POWER-LAW RATES AND EQUILIBRIUM: SUBLIMATION AND GROWTH OF A COMPOUND SEMICONDUCTOR FILM
Solution key, 20 marks

PROBLEM

A model compound semiconductor film MX exchanges matter with a vapour of M and X₂:

  2 MX(s) ⇌ 2 M(g) + X₂(g)

The film is a pure solid of activity 1, the vapour is an ideal gas mixture, and the temperature is fixed. The activities are x = p_M/p° and y = p_X₂/p°, with p° = 10⁵ Pa. The stoichiometric numbers of the gases are ν_M = 2 and ν_X₂ = 1, positive for products. Equilibrium holds on the whole curve x²y = K, and the saturation ratio is Ω = x²y/K.

The net rate R counts turnovers of the reaction as written, per area and time. It is positive for sublimation and negative for growth.

The model has two elementary steps and one intermediate, an adsorbed X atom of dimensionless activity s:

  Step 1: MX(s) ⇌ M(g) + X(ad),  r₁ = k₁ − k₋₁ x s
  Step 2: 2 X(ad) ⇌ X₂(g),  r₂ = k₂ s² − k₋₂ y

The adsorbed atoms are dilute and ideal, so that no site-blocking factor enters. The step constants are K₁ = k₁/k₋₁ and K₂ = k₂/k₋₂.

(a) A rate law R = k₊ ∏ c_i^(a_i) − k₋ ∏ c_i^(b_i), with positive k₊ and k₋ and constant real exponents, vanishes at every equilibrium composition. Find what this demands of the exponents and of k₊/k₋, and find what the second law adds. [5]
(b) Solve the two-step model in closed form at steady state. [4]
(c) Find the two limits in which one step controls the rate, and compare them with (a). [5]
(d) Relate the exponent n to the stoichiometric number σ of the controlling step. [3]
(e) Evaluate the model, and test a rate law whose exponents violate (a). [3]

SOLUTION

(a) The general constraint [5]

Let u_i = ln c_i, where the c_i are positive dimensionless activities. For a reaction with stoichiometric numbers ν_i, not all zero, equilibrium is the plane

  Σ ν_i u_i = ln K.

The rate vanishes where its two terms are equal, which means

  Σ (b_i − a_i) u_i = ln(k₊/k₋).

This must hold at every point of the plane. Take two points of the plane and subtract: the difference t satisfies Σ ν_i t_i = 0, and it must also satisfy Σ (b_i − a_i) t_i = 0. Every vector orthogonal to ν is such a difference. Hence b − a is orthogonal to everything that is orthogonal to ν, and it is a multiple of ν:

  b_i − a_i = n ν_i, with one real n for all species.

Inserting this in the condition for zero rate gives n ln K = ln(k₊/k₋), or

  k₊/k₋ = K^n.

The rate law therefore takes the form

  R = k₊ ∏ c_i^(a_i) (1 − Ω^n).

Vanishing at equilibrium leaves the sign of n open. The second law settles it. The affinity of the reaction is A = −R_g T ln Ω, with R_g the gas constant, and the entropy production requires A R ≥ 0. For Ω < 1 the affinity is positive, so 1 − Ω^n must not be negative, which excludes n < 0. The value n = 0 makes R zero at every composition. If the reaction proceeds at some composition away from equilibrium, then n > 0.

For the film, a displacement along the equilibrium curve has t_M = 1 and t_X₂ = −2. The constraint reads

  b_M − a_M = 2 (b_X₂ − a_X₂).

Marks: 2 for the proportionality, 1 for k₊/k₋, 2 for the sign of n.

(b) Closed solution of the two-step model [4]

At equilibrium both steps balance, so x s = K₁ and y = K₂ s². Eliminating s gives

  K = x²y = K₁² K₂.

At steady state the adsorbed X atoms are produced as fast as they are consumed, r₁ = 2 r₂, and one turnover contains step 1 twice and step 2 once. Thus R = r₁/2 = r₂.

Measure s by the value at which step 1 alone would balance: s = z K₁/x. Then

  r₁ = k₁ (1 − z)
  r₂ = (k₂ K₁²/x²) (z² − Ω).

The second line uses k₋₂ y = k₂ y/K₂ = (k₂ K₁²/x²) Ω. With the ratio

  g = 2 k₂ K₁²/(k₁ x²)

the steady state becomes 1 − z = g (z² − Ω), or g z² + z − (1 + gΩ) = 0. The product of the two roots is negative, so there is one positive root:

  z = [−1 + √(1 + 4g(1 + gΩ))]/(2g)
  R = (k₁/2)(1 − z).

At Ω = 1 the root is z = 1 for every g, and R = 0. The full model vanishes on the whole equilibrium curve, whatever the speeds of its steps.

Marks: 1 for K, 1 for the steady-state condition, 2 for the root and the rate.

(c) The two limits and the comparison with (a) [5]

Limit A, step 1 controls. Let k₂ and k₋₂ grow without bound at fixed K₂, with k₁, k₋₁, x and y fixed. Then g → ∞ and z → √Ω, so

  R_A = (k₁/2)(1 − Ω^(1/2)) = k₁/2 − [k₋₁/(2√K₂)] x y^(1/2).

Limit B, step 2 controls. Let k₁ and k₋₁ grow without bound at fixed K₁, with k₂, k₋₂, x and y fixed. Then g → 0 while k₁g stays fixed. Since z → 1, the expression for r₂ gives

  R_B = (k₂ K₁²/x²)(1 − Ω) = k₂ K₁² x^(−2) − k₋₂ y.

Both limits are two-term power laws. Their exponents, in the order (M, X₂), are:

  Limit | a | b | b − a | n | k₊/k₋
  A | (0, 0) | (1, 1/2) | (1, 1/2) | 1/2 | K₁√K₂ = K^(1/2)
  B | (−2, 0) | (0, 1) | (2, 1) | 1 | K₁²K₂ = K

In each row b − a = n(2, 1) and k₊/k₋ = K^n, as (a) demands. The individual exponents differ between the limits, and thermodynamics fixes their differences up to the one factor n.

Between the limits, at finite positive g, the rate is no two-term power law. To see this, hold x fixed and vary y. As y → 0, R tends to a finite positive value. A two-term law that varies with y can do this if a_X₂ = 0 and b_X₂ > 0, and in no other way. The slope of the model is

  dz/dΩ = g/√(1 + 4g + 4g²Ω),

which is finite and positive at Ω = 0. This forces b_X₂ = 1 and hence a constant slope, but the slope of the model falls as Ω rises. The constraint on exponents thus applies to the limiting laws, while the zero at Ω = 1 belongs to the full model as well.

Marks: 2 for each limit with its exponents, 1 for the comparison.

(d) The meaning of n [3]

Let w_j⁺ and w_j⁻ be the forward and reverse rates of step j, and let σ_j be the number of times the step occurs in one turnover. Here σ₁ = 2 and σ₂ = 1. The one-way rates give

  w₁⁻/w₁⁺ = z and w₂⁻/w₂⁺ = Ω/z².

The intermediate cancels from the weighted product:

  (w₁⁻/w₁⁺)² (w₂⁻/w₂⁺) = Ω.

If one step controls and the other is equilibrated, the ratio of the equilibrated step is 1. The controlling step, with stoichiometric number σ, then has

  w⁻/w⁺ = Ω^(1/σ).

In the power law of (a) the ratio of the reverse to the forward term is Ω^n. Therefore

  n = 1/σ.

Limit A has σ = 2 and n = 1/2; limit B has σ = 1 and n = 1. This identification uses a mechanism with a single controlling step and all others equilibrated. The constraint in (a) uses no mechanism.

The value of n refers to the reaction as written. For MX(s) ⇌ M(g) + ½ X₂(g), the numbers ν_i and σ are halved, K is replaced by √K, and n is doubled. The products nν_i and the value of k₊/k₋ stay the same.

Marks: 1 for the weighted product, 1 for n = 1/σ, 1 for stating the added premise.

(e) Numbers and a forbidden rate law [3]

The vapour has p_M = 0.5 Pa and p_X₂ = 0.2 Pa. The assumed model parameters are K₁ = 10⁻⁸, K₂ = 2 and k₁ = 2 × 10¹⁴ cm⁻² s⁻¹. They give K = 2.00 × 10⁻¹⁶ and Ω = 0.250, so the film sublimes.

Three assumed values of k₂, each with k₋₂ = k₂/K₂, lead from control by step 2 towards control by step 1. All rates are in cm⁻² s⁻¹:

  k₂ | g | z | R | R_A | R_B
  2.5 × 10¹⁷ | 0.0100 | 0.993 | 7.35 × 10¹¹ | 5.00 × 10¹³ | 7.50 × 10¹¹
  2.5 × 10¹⁹ | 1 | 0.725 | 2.75 × 10¹³ | 5.00 × 10¹³ | 7.50 × 10¹³
  2.5 × 10²¹ | 100 | 0.505 | 4.95 × 10¹³ | 5.00 × 10¹³ | 7.50 × 10¹⁵

In every row R lies below both limiting laws. This follows from 1 − z = g(z² − Ω): for Ω < 1 its positive root lies between √Ω and 1, so that 1 − z < 1 − √Ω and z² − Ω < 1 − Ω. In the first row R is within 2 percent of R_B, and in the last row it is within 2 percent of R_A.

The net rate R follows R_B at small k₂, bends away where the two limiting laws cross, and levels off towards R_A at large k₂. The three rates are plotted against k₂ on logarithmic axes, with p_M = 0.5 Pa, p_X₂ = 0.2 Pa, K₁ = 10⁻⁸, K₂ = 2 and k₁ = 2 × 10¹⁴ cm⁻² s⁻¹ held fixed.

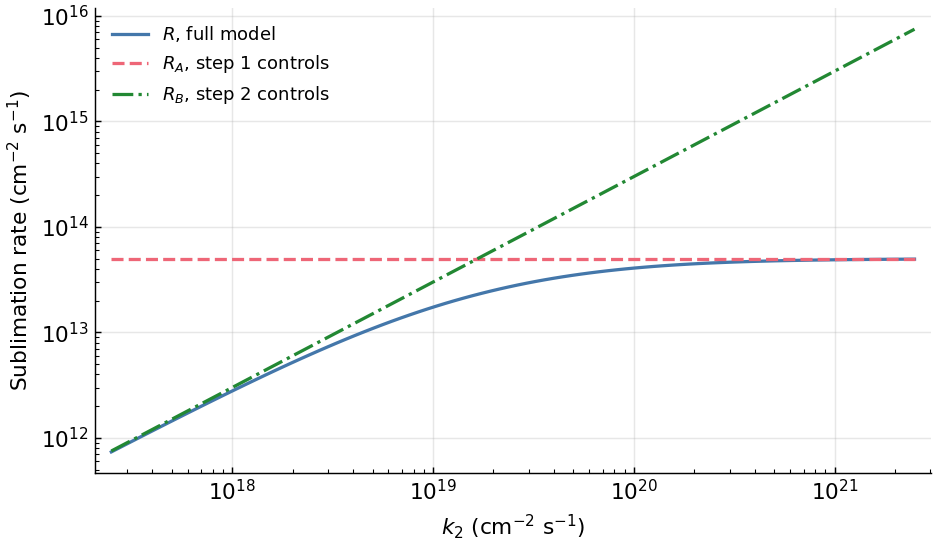

Now take the trial law

  R′ = k₊ − k′ x y.

Here b − a = (1, 1), which is not a multiple of (2, 1). Choose k′ so that R′ vanishes at the equilibrium point with p_M = 1 Pa and p_X₂ = 0.200 Pa. A second equilibrium point has p_M = 2 Pa and p_X₂ = 0.0500 Pa. Along the equilibrium curve xy = K/x, so at the second point

  R′/k₊ = 1 − x₀/x₁ = 0.500,

where x₀ and x₁ are the activities of M at the two points. The trial law predicts net sublimation at equilibrium. Its fault lies in the exponents: a new value of k′ moves the zero to another point of the curve but cannot place it on the whole curve.

With the exponents of limit A the product is x y^(1/2) = √K at both points, and one pair of rate constants makes the rate vanish at both.

Marks: 1 for K and Ω, 1 for the rates, 1 for the failure of the trial law.

Final result: b_i − a_i = nν_i and k₊/k₋ = K^n, with n > 0 by the second law for a rate that is not identically zero. For one controlling step with all others equilibrated, n = 1/σ.